Multipole bounds on two-electron integrals from absolute moments

Atomic units are used: lengths are in bohr (1 bohr = 0.5292 Å) unless marked Å, and integrals are in hartree. The one-electron functions a, b, c, d are real and normalised. The product Ω = ab is written as a function of the vector x measured from a centre O, and Ω′ = cd as a function of the vector x′ measured from a centre O′. The centres are a distance R apart, and the z axis, with unit vector ẑ, points from O to O′. The electron-repulsion integral is

(ab|cd) = (Ω|Ω′) = ∫∫ Ω(x) Ω′(x′) / |Rẑ − v| d³x d³x′, with v = x − x′. (1)

The charge of Ω, counted without the sign of the electron, and its absolute moments are

q = ∫ Ω d³x, M_n = ∫ |Ω| |x|ⁿ d³x, n = 0, 1, 2, …

Primed symbols denote the same quantities for Ω′, and C(n, j) is the binomial coefficient. In Problems 1 to 4 the distributions are confined to disjoint spheres: Ω vanishes for |x| > r₁, Ω′ vanishes for |x′| > r₂, and the gap between the spheres,

Δ = R − r₁ − r₂,

is positive. Problem 5 extends the results to Gaussian distributions, which are not confined.

Problem 1. The simplest bound

Show that

|(ab|cd)| ≤ M₀M₀′/(R − r₁ − r₂). (2)

Show also that |q| ≤ M₀ ≤ 1 and that, for k ≥ 0,

M_(n+k) ≤ r₁^k M_n. (3)

Solution. Wherever the integrand of (1) is non-zero, the triangle inequality gives

|Rẑ − v| ≥ R − |x| − |x′| ≥ Δ.

The magnitude of an integral is at most the integral of the magnitude. Replacing the denominator by Δ then leaves the product of ∫|Ω| d³x and ∫|Ω′| d³x′, divided by Δ, which is (2).

The same rule for magnitudes gives |q| ≤ M₀, with equality if Ω keeps one sign. The Cauchy–Schwarz inequality gives M₀ = ∫|a||b| d³x ≤ 1, because a and b are normalised. Finally, |x|^(n+k) ≤ r₁^k |x|ⁿ inside the first sphere; multiplying by |Ω| and integrating gives (3). The same relation holds for Ω′ with r₂.

Problem 2. The remainder of the multipole series

Expand (1) in powers of 1/R and bound the error made by keeping the first N terms. Specialise to N = 1, and decide whether the bounds can be lowered by a constant factor.

Solution. Let θ be the angle between v and ẑ. Since |v| ≤ r₁ + r₂ < R, the generating function of the Legendre polynomials gives

1/|Rẑ − v| = Σ_(n≥0) |v|ⁿ P_n(cos θ)/R^(n+1).

Because |P_n| ≤ 1, the series is dominated by a convergent geometric series and may be integrated term by term:

(ab|cd) = Σ_(n≥0) T_n, T_n = R^−(n+1) ∫∫ Ω Ω′ |v|ⁿ P_n(cos θ) d³x d³x′.

The terms of the kernel with n ≥ N have a sum whose magnitude is at most

Σ_(n≥N) |v|ⁿ/R^(n+1) = |v|^N/[R^N (R − |v|)] ≤ (|x| + |x′|)^N/(R^N Δ).

Expand the numerator by the binomial theorem, multiply by |Ω||Ω′| and integrate. Each term factorises into two absolute moments:

|(ab|cd) − Σ_(n<N) T_n| ≤ [Σ_(j=0…N) C(N, j) M_j M′_(N−j)]/(R^N Δ). (4)

For N = 0 the subtracted sum is empty and (4) is (2). For N = 1 the subtracted term is T₀ = qq′/R, so that

|(ab|cd) − qq′/R| ≤ (M₁M₀′ + M₀M₁′)/[R(R − r₁ − r₂)]. (5)

Now place positive point charges q and q′ at the facing points of the spheres, x = r₁ẑ and x′ = −r₂ẑ. Then M₀ = q, M₁ = qr₁, M₀′ = q′ and M₁′ = q′r₂. The integral is qq′/Δ, which is the right side of (2), and

qq′/Δ − qq′/R = qq′(r₁ + r₂)/(RΔ),

which is the right side of (5). Narrow positive distributions inside the spheres approach this case as closely as desired, so neither bound can be lowered by a constant factor.

Problem 3. Separating the two centres

Write T_n as a sum of terms that each contain one multipole rank of Ω and one of Ω′, and bound each term by absolute moments. Use Laplace's integral

P_n(cos θ) = ⟨(cos θ + i sin θ cos φ)ⁿ⟩,

where ⟨…⟩ is the average over φ from 0 to 2π.

Solution. Introduce the complex vector w = (i cos φ, i sin φ, 1), with scalar products taken without complex conjugation. If φ₀ is the azimuth of v, then w·v = |v|[cos θ + i sin θ cos(φ − φ₀)]. A shift of φ does not change the average, so

|v|ⁿ P_n(cos θ) = ⟨(w·v)ⁿ⟩.

The same expression for w·v shows that |w·v| ≤ |v|, and this holds for any real vector. Insert w·v = w·x − w·x′, apply the binomial theorem, and define

m_j(φ) = ∫ Ω (w·x)^j d³x.

Then T_n is the sum of the terms t_jk with j + k = n, where

t_jk = (−1)^k C(j + k, j) ⟨m_j m′_k⟩/R^(j+k+1). (6)

From |w·x| ≤ |x| follows |m_j| ≤ M_j, and hence

|t_jk| ≤ C(j + k, j) M_j M′_k/R^(j+k+1). (7)

To identify m_j, note that w·w = 0, so that ∇²(w·x)^j = j(j − 1)(w·w)(w·x)^(j−2) = 0. A homogeneous harmonic polynomial of degree j is a linear combination of the solid harmonics |x|^j Y_jm, with Y_jm the spherical harmonics. Thus m_j is a linear combination of the 2j + 1 multipole moments ∫ Ω |x|^j Y_jm d³x of rank j, and it vanishes when they all vanish.

In particular m₀ = q and m₁ = w·μ, with the dipole moment μ = ∫ Ω x d³x. The averages ⟨cos²φ⟩ = ⟨sin²φ⟩ = 1/2 and ⟨cos φ⟩ = ⟨sin φ⟩ = ⟨cos φ sin φ⟩ = 0 give

t₀₀ = qq′/R, t₁₀ = μ_z q′/R², t₀₁ = −qμ′_z/R², t₁₁ = (μ·μ′ − 3μ_z μ′_z)/R³. (8)

Problem 4. The decay law

Let the first non-zero multipole moments of Ω and Ω′ have ranks l and l′, and put L = l + l′. Prove that

|(ab|cd)| ≤ C(L, l) M_l M′_l′/(R − r₁ − r₂)^(L+1), (9)

and find the behaviour of the integral when the distributions are moved apart along z without change of shape or orientation.

Solution. By Problem 3, t_jk vanishes if j < l or k < l′. In the remaining terms write j = l + α and k = l′ + β, with α, β ≥ 0, and n = L + α + β. Since (l + α)! ≥ l! α! and (l′ + β)! ≥ l′! β!,

C(n, j) = n!/[(l + α)! (l′ + β)!] ≤ C(L, l) n!/(L! α! β!).

By (3), M_j M′_k ≤ M_l M′_l′ r₁^α r₂^β. Summing (7) therefore gives

|(ab|cd)| ≤ C(L, l) M_l M′_l′ Σ_(α,β) n! r₁^α r₂^β/(L! α! β! R^(n+1)).

At fixed ν = α + β the binomial theorem turns the sum of r₁^α r₂^β/(α! β!) into (r₁ + r₂)^ν/ν!. What remains is the negative binomial series

Σ_(ν≥0) C(L + ν, ν) (r₁ + r₂)^ν/R^(L+ν+1) = 1/(R − r₁ − r₂)^(L+1),

which converges because r₁ + r₂ < R. This proves (9). For l = l′ = 0 it reduces to (2).

All T_n with n < L vanish, and T_L consists of the single term with j = l and k = l′. By (4) with N = L + 1, the rest of the series is at most a constant divided by R^(L+1) Δ. Hence, as R → ∞,

R^(L+1) (ab|cd) → (−1)^l′ C(L, l) ⟨m_l m′_l′⟩.

The integral decays as R^−(l+l′+1) if this limit is non-zero, and faster if it is zero. The second case can arise from the orientation: by (8), t₁₁ vanishes when one dipole lies along z and the other is perpendicular to z. The bound (9) holds in both cases.

Problem 5. Gaussian tails

Let G(x) = (p/π)^(3/2) exp(−p|x|²), a Gaussian of unit charge, and let

Ω(x) = Σ_i γ_i G(x − x_i), with |x_i| ≤ h and W = Σ_i |γ_i|.

Let Ω′ have the same form, with the same p and h. Cut each distribution at a radius r about its centre, with h < r < R/2, into an inner part Ω_in and an outer part Ω_out. Find the terms that must be added to (2), (5) and (9). Find also a closed form for the integral itself.

Solution. Radial integration gives the charge of G beyond a distance s from its own centre:

τ(s) = erfc(√p s) + 2√(p/π) s exp(−ps²).

A point with |x| > r is farther than r − h from every x_i. With τ standing for τ(r − h), it follows that ∫|Ω_out| d³x ≤ Wτ.

By Gauss's law the potential of G at a distance D from its centre is erf(√p D)/D. Since erf y ≤ 2y/√π for y ≥ 0, this potential nowhere exceeds 2√(p/π). The potential of |Ω|, and with it that of |Ω_in|, is therefore at most 2W√(p/π). Now

(Ω|Ω′) − (Ω_in|Ω′_in) = (Ω_out|Ω′) + (Ω_in|Ω′_out).

Each term on the right is at most an outer absolute charge times the largest potential of its partner, so

|(Ω|Ω′) − (Ω_in|Ω′_in)| ≤ ε, ε = 4WW′√(p/π) τ. (10)

In the same way qq′ − q_in q′_in = q_out q′ + q_in q′_out gives

|qq′ − q_in q′_in|/R ≤ η, η = 2WW′τ/R. (11)

The inner parts are confined, with r₁ = r₂ = r and Δ = R − 2r. Cutting cannot increase an absolute moment, so the moments of the whole distributions may be used in the bounds. Thus (2) and (9) hold with ε added on the right, and (5) holds with ε + η added. The ranks in (9) must be those of the inner parts. A spherical cut preserves parity about the centre, so an odd distribution keeps zero charge and an even one keeps zero dipole moment.

The convolution of two Gaussians of exponent p is a Gaussian of exponent p/2. Two unit Gaussians a distance D apart therefore repel with the energy J(D) = erf(√(p/2) D)/D, where J(0) = √(2p/π), and

(Ω|Ω′) = Σ_(i,k) γ_i γ′_k J(|Rẑ + x′_k − x_i|). (12)

Problem 6. Orbital products of a model N₂ molecule

Represent N₂ by two nuclei at ±hẑ, with an assumed bond length 2h = 1.1 Å. Each nucleus carries one normalised s function,

χ± = (2ζ/π)^(3/4) exp(−ζ|x ∓ hẑ|²),

with an assumed exponent ζ = 0.5 bohr⁻². All numerical results below belong to this model. With S the overlap of χ₊ and χ₋, the σg and σu orbitals are

g = (χ₊ + χ₋)/√(2(1 + S)), u = (χ₊ − χ₋)/√(2(1 − S²)/(1 + S)).

Find the leading ranks and the lowest absolute moments of the products gg and gu about the bond midpoint.

Solution. Put p = 2ζ. Completing the square in the exponents gives

χ±² = G(x ∓ hẑ), χ₊χ₋ = S G(x), S = exp(−ph²).

Both products thus have the form of Problem 5. At z = −h, 0, +h the coefficients γ_i are

gg: (1, 2S, 1)/[2(1 + S)], with W = 1;

gu: (−1, 0, 1)/[2√(1 − S²)], with W = 1/√(1 − S²).

The product gg is even and has q = 1, so l = 0. The product gu is odd and has q = 0. Its dipole moment points along z and has the magnitude μ = h/√(1 − S²), so l = 1.

With κ = 2ph one has G(x ∓ hẑ) = S G(x) exp(±κz), and therefore

gg = S G(x)(cosh κz + 1)/(1 + S), gu = S G(x) sinh κz/√(1 − S²).

Since gg is positive and gu has the sign of z, the inner parts have the same leading ranks as the whole products.

On a sphere |x| = s the average of cosh κz is sinh(κs)/(κs), and the average of |sinh κz| is (cosh κs − 1)/(κs). Multiply the averages of |gg| and |gu| by 4πs^(n+2) and integrate over s, again by completing the square. With E = erf(√p h), the moments of gg are

M₀ = 1,
M₁ = [(h + 1/(2ph))E + 3S/√(πp)]/(1 + S),
M₂ = 3/(2p) + h²/(1 + S),

and those of gu are

M₀ = E/√(1 − S²),
M₁ = (1 + 2ph² − S)/[2ph√(1 − S²)].

The assumed parameters give h = 1.039 bohr and S = 0.340. For gg, M₁ = 1.40 bohr and M₂ = 2.31 bohr². For gu, M₀ = 0.913, M₁ = 1.44 bohr and μ = 1.10 bohr.

Problem 7. Two N₂ molecules at 10 Å

Two of these model molecules lie on the z axis with their midpoints R = 10 Å apart. Primes mark the orbitals of the second molecule, which are translated copies of g and u. Take the cutting radius r = 2.5 Å.

(a) Bound (gg|g′g′), (gg|g′u′) and (gu|g′u′). Compare with their values, their leading multipole terms and the Schwarz bound |(Ω|Ω′)| ≤ √[(Ω|Ω)(Ω′|Ω′)].

(b) Bound the error of replacing (gg|g′g′) by 1/R.

(c) Check the decay law, and find a separation beyond which the magnitude of (gu|g′u′) is guaranteed to lie below a threshold δ = 0.0001 hartree.

Solution. (a) Here R = 18.90 bohr, Δ = 9.449 bohr and τ = 5.46 × 10⁻⁶. For the three integrals in turn, (10) gives ε = 1.23 × 10⁻⁵, 1.31 × 10⁻⁵ and 1.39 × 10⁻⁵ hartree. The ranks (l, l′) are (0, 0), (0, 1) and (1, 1). With M₁ the moment of gu, the bounds (9) with their tail terms are

1/Δ + ε, M₁/Δ² + ε, 2M₁²/Δ³ + ε,

and the leading terms (8) are 1/R, −μ/R² and −2μ²/R³. The values follow from (12). So do the self-repulsions in the Schwarz bound, with both distributions placed on the same centre; that bound is therefore independent of R. In hartree:

(gg|g′g′): value 0.0532, leading term 0.0529, multipole bound 0.106, Schwarz bound 0.658.

(gg|g′u′): value −0.00312, leading term −0.00309, multipole bound 0.0162, Schwarz bound 0.353.

(gu|g′u′): value −3.66 × 10⁻⁴, leading term −3.62 × 10⁻⁴, multipole bound 0.00495, Schwarz bound 0.189.

Each multipole bound lies above the magnitude of the integral and below the Schwarz bound, which exceeds it by factors of 6.2, 22 and 38. The last two integrals are non-zero although qq′ = 0, so M₀M₀′ in (2) cannot be replaced by |qq′|. For (gu|g′u′), the bound (2) with its tail term is 0.0882 hartree; using the ranks lowers it by a factor of 18.

Apart from ε, the ratio of each multipole bound to the magnitude of the leading term is (R/Δ)^(L+1) (M₁/μ)^L. The factor R/Δ = 2 comes from replacing the distance by the gap and tends to 1 as R grows at fixed r. The factor M₁/μ = 1.31 comes from replacing the dipole moment by an absolute moment and is independent of R.

(b) Now take the moments of gg, for which (11) gives η = 5.77 × 10⁻⁷ hartree. From (5),

|(gg|g′g′) − 1/R| ≤ 2M₁/(RΔ) + ε + η = 0.0157 hartree.

The inner parts are even, so T₁ = t₁₀ + t₀₁ = 0. Then (4) with N = 2 bounds the same difference more closely:

|(gg|g′g′) − 1/R| ≤ 2(M₂ + M₁²)/(R²Δ) + ε + η = 0.00255 hartree.

The difference computed from (12) is 2.41 × 10⁻⁴ hartree, within both bounds.

(c) A pure power R^−n falls by the factor 2ⁿ when R is doubled. Evaluating (12) at R and at 2R, and taking the base-2 logarithm of the ratio, gives the exponents 1.00, 2.01 and 3.01. They agree within one per cent with l + l′ + 1 = 1, 2 and 3.

For (gu|g′u′) the tail term ε is independent of R and smaller than δ. The condition 2M₁²/(R − 2r)³ + ε < δ, with M₁ the moment of gu, can therefore be solved for R:

R > 2r + [2M₁²/(δ − ε)]^(1/3) = 24.3 Å.

Beyond this separation the integral is guaranteed to be smaller in magnitude than δ, while its Schwarz bound stays above δ at every separation. At 10 Å the multipole bound of 0.00495 hartree exceeds δ, so a screening test with this threshold retains the integral, whose magnitude is 3.66 × 10⁻⁴ hartree.

The plot below shows the magnitude of (gu|g′u′) from (12), its Schwarz bound and the bound (9) with its tail term ε as functions of R, at the fixed cutting radius r = 2.5 Å. The Schwarz bound is constant, whereas the multipole bound falls with R and crosses δ = 0.0001 hartree at 24.3 Å, later than the integral itself. At larger separations the integral keeps decaying as R⁻³, while the multipole bound begins to level off towards ε = 1.39 × 10⁻⁵ hartree.

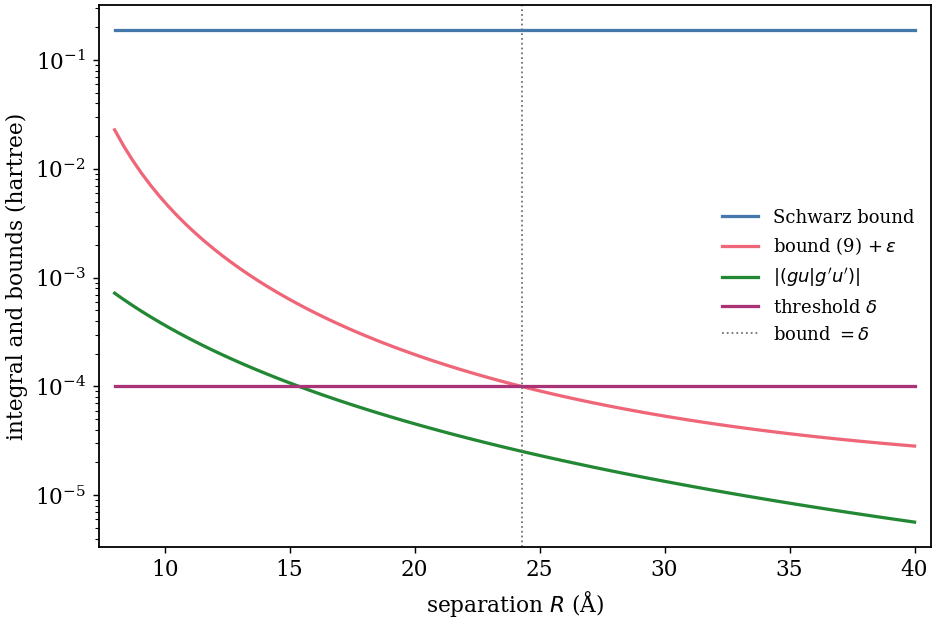

